# Linewidth shift from focus tilt along the scan

In a scanner, each wafer point collects its dose while it crosses the exposure slit. If the wafer surface is tilted about the long axis of the slit, the point passes through a range of defocus on its way. Let the tilt be $t$, the slit width along the scan $s$, and the curvature of linewidth against defocus $b$. The linewidth then shifts by

$$\Delta\mathrm{CD}=\frac{b\,t^2s^2}{12}.$$

The shift takes the sign of $b$. Isolated and dense lines with curvatures of opposite sign therefore move in opposite directions under the same tilt. The derivation below starts from the image intensity, follows it through the scan, and ends with what a dose correction can and cannot recover.

## 1. Premises and conventions

**Geometry.** The coordinate $u$ runs along the scan direction in the image plane. The slit occupies $-s/2\le u\le s/2$, so $s$ is its short dimension at wafer level. Defocus $z$ is the height of the wafer surface above the plane of best focus.

**Uniform slit.** The source is continuous, the illumination is uniform across the slit, and the stage speed $v$ is constant.

**Constant tilt.** Levelling holds the wafer surface inside the slit in a fixed plane relative to the image plane during the whole scan. This plane makes the angle $t$, in radians, with the image plane along the scan. At the slit centre its defocus is $z_0$. The main result has $z_0=0$, and $z_0$ is kept for now to show how offset and tilt combine.

**Image.** Let $x$ be the coordinate across the line, with the line centred at $x=0$. The normalised image intensity $I(x,z)$ is smooth, symmetric in $x$, and even in defocus, $I(x,-z)=I(x,z)$. The mask image and the wafer point stay in lateral registry during the scan.

**Resist.** The resist responds to the total dose. A dark line remains where the dose is below a threshold $E_\mathrm{th}$. Its edges lie at $x=\pm X$, so $\mathrm{CD}=2X$. The intensity has a positive slope at the edge $x=X$.

**Bossung curvature.** At fixed dose and without tilt, the linewidth near best focus is

$$\mathrm{CD}(z)=\mathrm{CD}_0+b\,z^2+O(z^4).$$

Thus $b$ is the coefficient of $z^2$, which is half the second derivative of CD with respect to $z$. Its unit is length divided by length squared.

All results hold to second order in defocus.

## 2. The defocus seen by one wafer point

At every instant the wafer surface inside the slit is the plane

$$z(u)=z_0+u\tan t=z_0+t\,u+O(t^3).$$

A wafer point at position $u$ lies on this plane, so it has the defocus $z(u)$. As the point travels from one slit edge to the other, its defocus runs from $z_0-ts/2$ to $z_0+ts/2$.

Every wafer point that crosses the full slit follows this same path. A constant tilt therefore gives each such point the same set of defocus values with the same weights. This is why the resulting linewidth shift is uniform along the scan.

## 3. Dose weights and defocus moments

Let $J$ be the power per area that corresponds to $I=1$. The point spends the time $du/v$ in the interval $du$, so its total dose is

$$E(x)=\int_{-s/2}^{s/2}J\,I\big(x,z(u)\big)\frac{du}{v}
=D\,\frac1s\int_{-s/2}^{s/2}I\big(x,z(u)\big)\,du,\qquad D=\frac{Js}{v}.$$

The factor after $D$ is an average over the slit with the constant weight $1/s$. Angle brackets denote this average:

$$\langle f\rangle=\frac1s\int_{-s/2}^{s/2}f(u)\,du.$$

The first two moments of $u$ are

$$\langle u\rangle=\frac1s\left[\frac{u^2}{2}\right]_{-s/2}^{s/2}=0,$$

$$\langle u^2\rangle=\frac1s\left[\frac{u^3}{3}\right]_{-s/2}^{s/2}
=\frac{1}{3s}\left(\frac{s^3}{8}+\frac{s^3}{8}\right)=\frac{s^2}{12}.$$

The mean defocus is therefore $\langle z\rangle=z_0$. For the mean square, expand the bracket:

$$\langle z^2\rangle=\langle z_0^2+2z_0tu+t^2u^2\rangle
=z_0^2+2z_0t\langle u\rangle+t^2\langle u^2\rangle.$$

The cross term vanishes because $\langle u\rangle=0$. With the symbol $M$ for the mean-square defocus,

$$M=\langle z^2\rangle=z_0^2+\frac{t^2s^2}{12}.$$

With the slit centre in focus, the mean defocus is zero while the mean-square defocus is $t^2s^2/12$. The defocus at the slit edge is $ts/2$, and its square is $t^2s^2/4$. Using the edge defocus in place of the root-mean-square value would thus overstate the shift by a factor of 3.

## 4. Curvature without tilt

The next step expresses $b$ through the image, so that the same image can then be averaged. Since $I$ is even in $z$, its expansion has no linear term:

$$I(x,z)=I_0(x)+z^2I_2(x)+O(z^4).$$

Without tilt the whole dose arrives at one defocus. The edge condition $D\,I(X,z)=E_\mathrm{th}$ becomes

$$I_0(X)+z^2I_2(X)+O(z^4)=I_\mathrm{th},\qquad I_\mathrm{th}=\frac{E_\mathrm{th}}{D}.$$

The slope at the edge is not zero, so the implicit function theorem gives a smooth edge position $X(z)$. It is even in $z$, because the condition is even in $z$. Write $X=X_0+X_2z^2+O(z^4)$, with $I_0(X_0)=I_\mathrm{th}$. Inserting this and collecting the terms in $z^2$ gives

$$I_0'(X_0)\,X_2+I_2(X_0)=0,$$

where the prime means differentiation with respect to $x$. Since $\mathrm{CD}=2X$, the curvature is

$$b=2X_2=-\frac{2\,I_2(X_0)}{I_0'(X_0)}.$$

The slope $I_0'(X_0)$ is positive for a dark line. The sign of $b$ is therefore opposite to the sign of $I_2$ at the edge. If defocus brightens the edge, the line narrows. If defocus darkens the edge, the line widens.

## 5. Linewidth after the tilted scan

With tilt, the resist receives the averaged image

$$\bar I(x)=\langle I(x,z)\rangle=I_0(x)+M\,I_2(x)+\dots,$$

where the dots stand for terms of fourth order in $z_0$ and $t$. The functions $I_0$ and $I_2$ leave the average unchanged because they do not depend on $u$.

The edge condition is now

$$I_0(X)+M\,I_2(X)+\dots=I_\mathrm{th}.$$

This is the condition of section 4 with $z^2$ replaced by $M$. Setting $X=X_0+\delta X$ and keeping terms up to second order in defocus gives

$$I_0'(X_0)\,\delta X+M\,I_2(X_0)=0,$$

and hence

$$\Delta\mathrm{CD}=2\,\delta X=-\frac{2I_2(X_0)}{I_0'(X_0)}\,M=b\,M.$$

Inserting the mean-square defocus yields

$$\boxed{\;\Delta\mathrm{CD}=b\left(z_0^2+\frac{t^2s^2}{12}\right)\;}$$

With the slit centre in focus this becomes $\Delta\mathrm{CD}=b\,t^2s^2/12$.

**Role of the even image.** Suppose the image also had a term $zI_1(x)$. With $z_0=0$, this term would average to zero in the scan. In an exposure without tilt it would first shift the edge by $X_1z$ with $X_1=-I_1/I_0'$. Collecting the terms in $z^2$ would then give

$$I_0'X_2+\tfrac12I_0''X_1^2+I_1'X_1+I_2=0,$$

with all functions taken at $X_0$. The two middle terms would enter the curvature without tilt but be absent from the scanned edge at this order. The premise of an even image removes them, so that the same $b$ serves in both cases.

## 6. What tilt does to a Bossung curve

Let the focus offset $z_0$ be stepped through a series of exposures at constant tilt. The boxed result gives

$$\mathrm{CD}(z_0)=\left(\mathrm{CD}_0+\frac{b\,t^2s^2}{12}\right)+b\,z_0^2.$$

Three consequences follow at this order:

- The curvature in $z_0$ is still $b$. A focus series taken with constant tilt yields the same curvature as one without tilt.
- The vertex stays at $z_0=0$. The tilt displaces the curve along the CD axis and leaves its focus position alone.
- A focus offset cannot cancel the tilt shift. Both contributions to $M$ are squares, so $M$ is smallest at $z_0=0$, where $t^2s^2/12$ remains.

The shift is also even in $t$, so reversing the tilt leaves the linewidth unchanged. Doubling the tilt multiplies the shift by 4.

## 7. A model image with both signs of curvature

A periodic image made of three plane waves allows each step to be followed in closed form. Let the illumination be coherent and on axis, with the electric field parallel to the lines, so that the amplitudes add as scalars. The pitch is $p$ and $k=2\pi/p$. The zero order has amplitude 1, and each first order has amplitude $-r/2$ with $0<r<1$. Defocus adds the phase $\kappa z$ to the first orders relative to the zero order, where $\kappa$ is the difference of the axial wavenumbers. The field is

$$A(x,z)=1-r\cos(kx)\,e^{i\kappa z},$$

and its squared magnitude is

$$I(x,z)=1-2r\cos(kx)\cos(\kappa z)+r^2\cos^2(kx).$$

At best focus $I_0=(1-r\cos kx)^2$, which has its minimum at $x=0$, the centre of the dark line. Differentiation and the expansion $\cos(\kappa z)=1-\kappa^2z^2/2+\dots$ give

$$I_0'=2rk\sin(kx)\,(1-r\cos kx),\qquad I_2=r\kappa^2\cos(kx).$$

The curvature formula of section 4 then yields

$$b=-\frac{\kappa^2}{k}\,\frac{\cot(kX_0)}{1-r\cos(kX_0)}.$$

The denominator is positive since $r<1$. The sign of $b$ is therefore set by the cotangent. A line narrower than half the pitch has $kX_0<\pi/2$ and $b<0$. A line wider than half the pitch has $kX_0>\pi/2$ and $b>0$. Opposite curvatures thus arise within one simple imaging model.

For a tilted scan with $z_0=0$, the factor $\cos(\kappa z)$ is replaced by its slit average:

$$\langle\cos(\kappa tu)\rangle=\frac{\sin\eta}{\eta},\qquad \eta=\frac{\kappa ts}{2}.$$

Its expansion is

$$\frac{\sin\eta}{\eta}=1-\frac{\eta^2}{6}+\dots=1-\frac{\kappa^2}{2}\,\frac{t^2s^2}{12}+\dots$$

Comparison with $1-\kappa^2z^2/2$ shows that, to second order, the tilted scan acts like a single defocus of magnitude $ts/\sqrt{12}$. This agrees with the general result.

## 8. Isolated and dense lines under the same tilt

Let the subscripts i and d denote the isolated and the dense line. Both are printed in the same scan, share the same plane of best focus, and have curvatures $b_\mathrm i<0<b_\mathrm d$. The slit centre is in focus, so both see $M=t^2s^2/12$. Their shifts are

$$\Delta_\mathrm i=b_\mathrm iM<0,\qquad \Delta_\mathrm d=b_\mathrm dM>0.$$

The isolated line narrows and the dense line widens. The difference $\mathrm{CD}_\mathrm i-\mathrm{CD}_\mathrm d$, the iso-dense bias, changes by

$$\Delta_\mathrm i-\Delta_\mathrm d=(b_\mathrm i-b_\mathrm d)M=-\big(|b_\mathrm i|+|b_\mathrm d|\big)M.$$

The magnitudes of the two curvatures add. In a linewidth budget, the bias change is therefore larger than either individual shift.

## 9. What a common dose correction can do

Let the dose change from $D$ to $D(1+\varepsilon)$. The threshold intensity becomes $I_\mathrm{th}/(1+\varepsilon)=I_\mathrm{th}(1-\varepsilon)+O(\varepsilon^2)$. To first order in $\varepsilon$ and $M$, the edge condition reads

$$I_0'(X_0)\,\delta X+M\,I_2(X_0)=-\varepsilon I_\mathrm{th}.$$

Solving for $2\,\delta X$ gives the remaining linewidth error

$$R=bM-g\,\varepsilon,\qquad g=\frac{2I_\mathrm{th}}{I_0'(X_0)}>0.$$

The sensitivity $g$ is the linewidth loss per unit relative dose increase. Each line type has its own value, and both receive the same $\varepsilon$:

$$R_\mathrm i=b_\mathrm iM-g_\mathrm i\varepsilon,\qquad R_\mathrm d=b_\mathrm dM-g_\mathrm d\varepsilon.$$

**Correcting the isolated line alone.** Setting $R_\mathrm i=0$ requires $\varepsilon=b_\mathrm iM/g_\mathrm i$, which is a dose reduction. The dense line is then left with

$$R_\mathrm d=\left(b_\mathrm d-b_\mathrm i\frac{g_\mathrm d}{g_\mathrm i}\right)M>b_\mathrm dM.$$

The correction that restores the isolated line makes the dense line worse, because the dense line was already too wide.

**Balancing the two errors.** The dose that minimises the larger of $|R_\mathrm i|$ and $|R_\mathrm d|$ makes the errors equal and opposite. Setting $R_\mathrm i=-R_\mathrm d$ gives

$$\varepsilon^*=\frac{(b_\mathrm i+b_\mathrm d)M}{g_\mathrm i+g_\mathrm d}.$$

Inserting this into $R_\mathrm d$ leaves

$$R^*=R_\mathrm d=-R_\mathrm i=\frac{b_\mathrm dg_\mathrm i-b_\mathrm ig_\mathrm d}{g_\mathrm i+g_\mathrm d}\,M>0.$$

To see that this is the minimum, note that both errors fall as $\varepsilon$ rises. A larger dose makes the negative error $R_\mathrm i$ more negative. A smaller dose makes the positive error $R_\mathrm d$ more positive. Either change increases the larger magnitude.

Since $R^*$ is positive for every nonzero tilt, no common dose change removes both errors. Reducing the tilt does reduce both, since each shift is proportional to $t^2$.

## 10. Numerical illustration

Consider a model process with a slit width of 8 mm and a constant tilt of 10 nm/mm, which is the same number of microradians. The slit centre is in focus. The following line parameters are assumed:

| Assumed parameter | Isolated line | Dense line |
|---|---|---|
| Curvature $b$ in nm/µm² | −400 | 200 |
| Dose sensitivity $g$ in nm per percent | 0.3 | 0.2 |

**Defocus.** The defocus at the slit edges is ±40 nm. The mean-square defocus is $M=t^2s^2/12$ = 533 nm², and its square root is 23.1 nm.

**Linewidth shifts.** Multiplying $M$ by each curvature gives −0.213 nm for the isolated line and 0.107 nm for the dense line. The iso-dense bias changes by −0.320 nm.

**Dose correction.** The table compares three choices of the common dose.

| Choice | Dose change in percent | Isolated error in nm | Dense error in nm |
|---|---|---|---|
| No correction | 0 | −0.213 | 0.107 |
| Isolated line restored | −0.711 | 0 | 0.249 |
| Errors balanced | −0.213 | −0.149 | 0.149 |

Restoring the isolated line leaves a dense-line error larger than either of the uncorrected shifts. The balanced dose lowers the largest error from 0.213 nm to 0.149 nm. In this model process, that remainder is the part of the tilt error that a common dose change cannot remove.

The plot below shows the magnitudes of both linewidth errors against the common dose change, for the slit width of 8 mm and the tilt of 10 nm/mm, with the slit centre in focus. The isolated error vanishes at a dose change of −0.711 percent and the dense error at 0.533 percent, so no single dose removes both. The curves cross at the balanced dose, where the larger of the two errors is smallest.

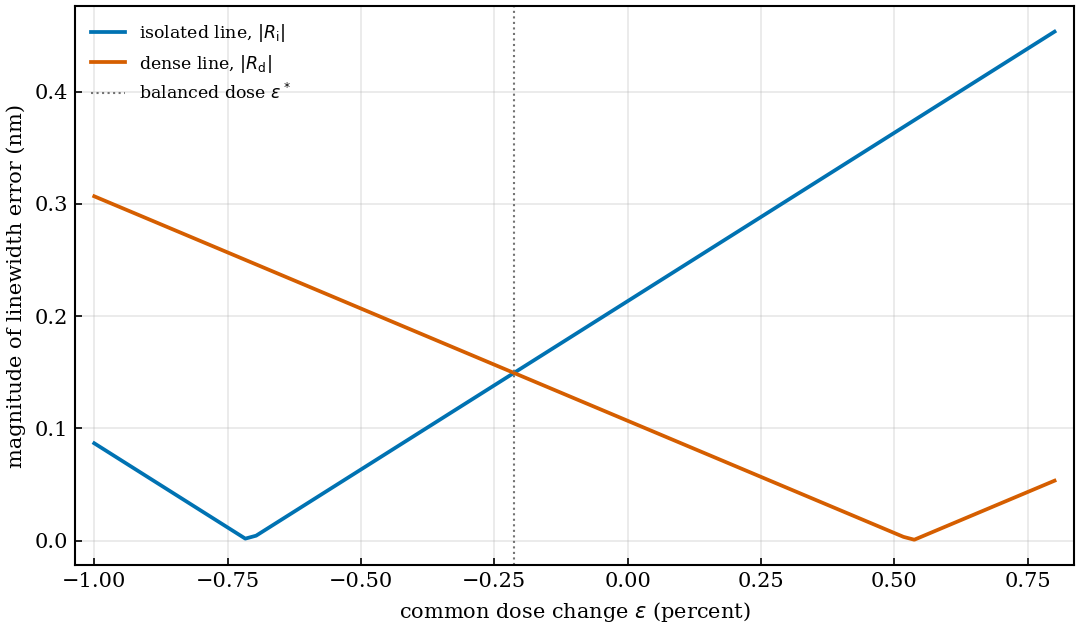

